## Appendix: Limits and scaling of the inductance gain from one magnetic film

### Premises

A fixed, divergence-free sheet current lies a gap $s$ above a laterally infinite film of thickness $t$, with vacuum elsewhere. The film is linear, isotropic, insulating and lossless, with relative permeability $\mu>1$. Fields are magnetostatic. For a coil of given shape, size $a$ and $N$ turns, dimensional analysis gives $L=\mu_0N^2a\,f(\mu,\tau,\sigma)$, with $\tau=t/a$ and $\sigma=s/a$. The gain at in-plane wavenumber $q$ depends on $\mu$, $x=qt$ and $qs$.

### One Fourier mode

Put $\mathbf H=-\nabla\psi$, with $z$ measured upward from the film's top face. The ratio $Y=-B_z/(\mu_0q\psi)$ is continuous at both faces. Below the film $\psi\propto e^{qz}$, so $Y=1$. Inside, $\psi\propto\cosh q(z+t)+\mu^{-1}\sinh q(z+t)$, giving $Y=\mu(1+\mu\tanh x)/(\mu+\tanh x)$ at the top. In the gap $\psi\propto e^{qz}-Re^{-qz}$, the first term being the current's own field. Hence

$$R=\frac{Y-1}{Y+1}=\frac{(\mu^2-1)\tanh x}{2\mu+(\mu^2+1)\tanh x}=r\,\frac{1-e^{-2x}}{1-r^2e^{-2x}},\qquad r=\frac{\mu-1}{\mu+1}.$$

The mode's energy is proportional to $B_z$ at the current, which the film multiplies by $1+Re^{-2qs}$. By Parseval's theorem,

$$\Delta\equiv\frac{L}{L_0}-1=\langle Re^{-2qs}\rangle,$$

where $L_0$ is the air-core inductance and the average is weighted by the air-core energy spectrum. Since $0<R\le r$,

$$\frac{L}{L_0}\le\frac{2\mu}{\mu+1}<2,$$

with equality for $s=0$ and $t\to\infty$, whatever the coil's shape.

### Regimes and crossovers

Expanding $R$ gives:

| Regime | $R$ with leading correction |
|---|---|
| $\mu x\ll1$ | $\frac x2(\mu-\mu^{-1})\left[1-\frac x2(\mu+\mu^{-1})\right]$ |
| $x\gg1$ | $r\left[1-(1-r^2)e^{-2x}\right]$ |
| $\mu\to1$ | $r(1-e^{-2x})(1+r^2e^{-2x})$ |
| $\mu\to\infty$, fixed $x$ | $1-2/(\mu\tanh x)$ |
| $\mu\to\infty$, fixed $u=\mu x$ | $\frac{u}{2+u}\left[1-\frac{2(3+3u+u^2)}{3(2+u)\mu^2}\right]$ |

A thin, high-permeability film adjoining the current thus adds the energy fraction $\mu qt/(2+\mu qt)$.

The thickness crossover, $R=r/2$, lies at $x=\frac12\ln(2-r^2)$, which approaches $2/\mu$ for large $\mu$. Such a film therefore acts as thick once $t\gg2/(\mu q)$. A gap halves the added energy at $qs=\frac12\ln2$, independently of $\mu$.

### A circular coil

Take the radial turn density $n(\rho)=N\rho a^{-2}e^{-\rho^2/2a^2}$. With $y=qa$, its Hankel transform is $\tilde n=\int_0^\infty nJ_1(q\rho)\rho\,d\rho=Naye^{-y^2/2}$. Summing the mutual inductances of coaxial loops gives

$$L_0=\pi\mu_0\int_0^\infty\tilde n^2\,dq=\frac{\pi^{3/2}}{4}\mu_0N^2a.$$

The normalized weight is $4y^2e^{-y^2}/\sqrt\pi$, peaking at $q=1/a$, with $\langle y\rangle=2/\sqrt\pi$ and $\langle y^2\rangle=3/2$. These moments give the small-$\tau$ and small-$\sigma$ limits. The opposite limits follow from expanding the weight at small $y$ and using $r-R=(r^{-1}-r)\sum_{k\ge1}r^{2k}e^{-2kx}$:

| Regime | $\Delta$ with leading correction |
|---|---|
| $s=0$, $\mu\tau\ll1$ | $\frac{\tau}{\sqrt\pi}(\mu-\mu^{-1})\left[1-\frac{3\sqrt\pi}{8}(\mu+\mu^{-1})\tau\right]$ |
| $s=0$, $\tau\gg1$ | $r-\frac{r^{-1}-r}{\sqrt\pi\,\tau^3}\sum_{k\ge1}r^{2k}/k^3$ |
| $t\to\infty$, $\sigma\ll1$ | $r(1-4\sigma/\sqrt\pi)$ |
| $t\to\infty$, $\sigma\gg1$ | $r(1-3/\sigma^2)/(\sqrt\pi\,\sigma^3)$ |

### Thick ferrite substrate

Model a NiZn ferrite substrate by the film above, with an assumed $\mu$ = 100. Take $t$ = 500 µm, $s$ = 5 µm, $a$ = 200 µm and $N$ = 5, so that $L_0$ = 8.75 nH.

The model's ceiling on $L/L_0$ is 1.980, below 2 by 0.020. Averaging the full $R$ numerically, finite thickness subtracts 0.0012 and the gap a further 0.053, the largest of the three deficits. This leaves $L/L_0$ = 1.926, or $L$ = 16.8 nH.

At zero gap, $\Delta$ falls to $r/2$ at $t$ = 3.74 µm, close to the single-mode estimate $2a/\mu$ = 4 µm. On an infinitely thick substrate it falls to $r/2$ at $s$ = 65.5 µm.

How close to the ceiling can a thicker film bring the coil? The plot shows $L/L_0$ against $t$, from the full $R$ at $\mu$ = 100 and $a$ = 200 µm, for zero gap and for $s$ = 5, 20 and 65.5 µm. Each curve rises most steeply on the logarithmic axis near $t=2a/\mu$ and then levels off, but only at zero gap does it approach $2\mu/(\mu+1)$: added thickness cannot recover what the gap takes away.

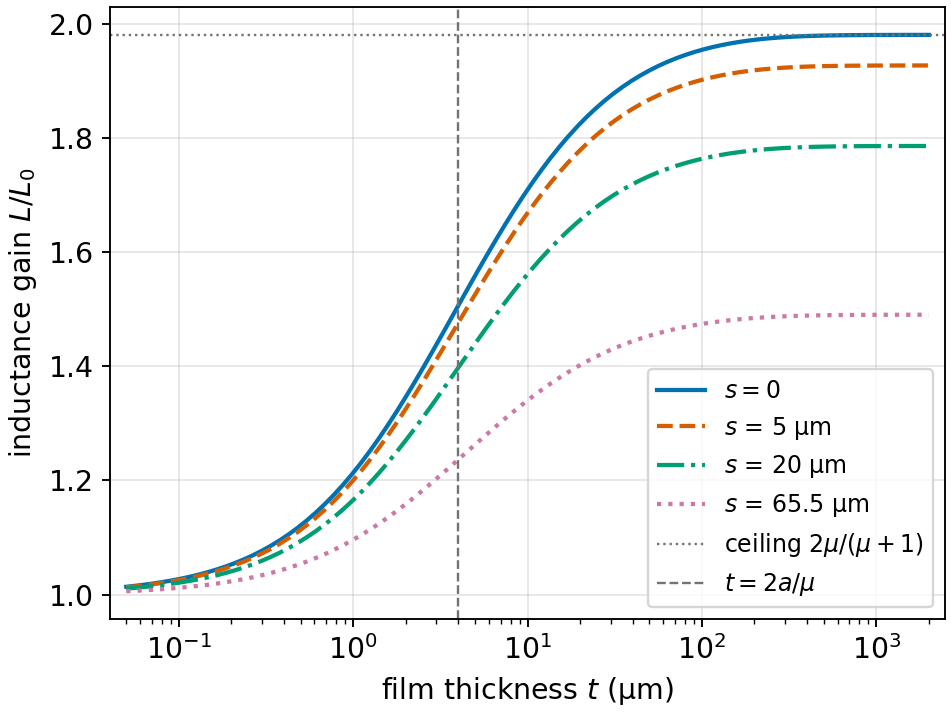

